# Choosing the metal pulse length in atomic layer deposition

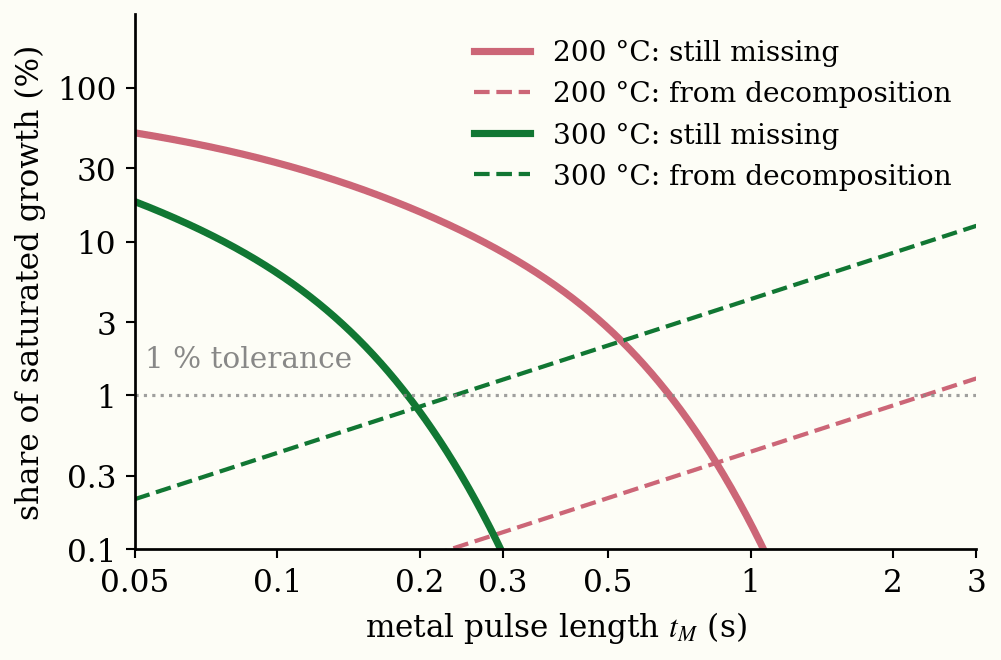

A metal pulse must be long enough for the surface reactions to finish, but short enough to limit precursor decomposition, which adds metal without stopping. The figure shows both errors for a model oxide process with illustrative rate constants, as shares of the saturated growth per cycle at each temperature.

For a chosen tolerance, follow a horizontal line. Its crossing with the solid curve gives the shortest acceptable pulse; its crossing with the dashed curve of the same colour gives the longest. At 300 °C, the dotted line allows only about 0.19 to 0.24 s. The corresponding salmon interval is later and much wider, so 200 °C suits a reactor with imprecise valve timing, while 300 °C suits short pulses under tight control.

Heating speeds up both processes, shortening both limits and the interval between them. The upper limit shrinks proportionally more because decomposition has the higher activation energy: 0.5 eV, against 0.3 eV for the surface reactions.

The height at which two curves of one colour meet is the strictest tolerance that can be met. For 0.5 %, compare the two meeting points: only one temperature remains usable. The errors have opposite signs and cancel in thickness where they are equal, so each must be limited separately.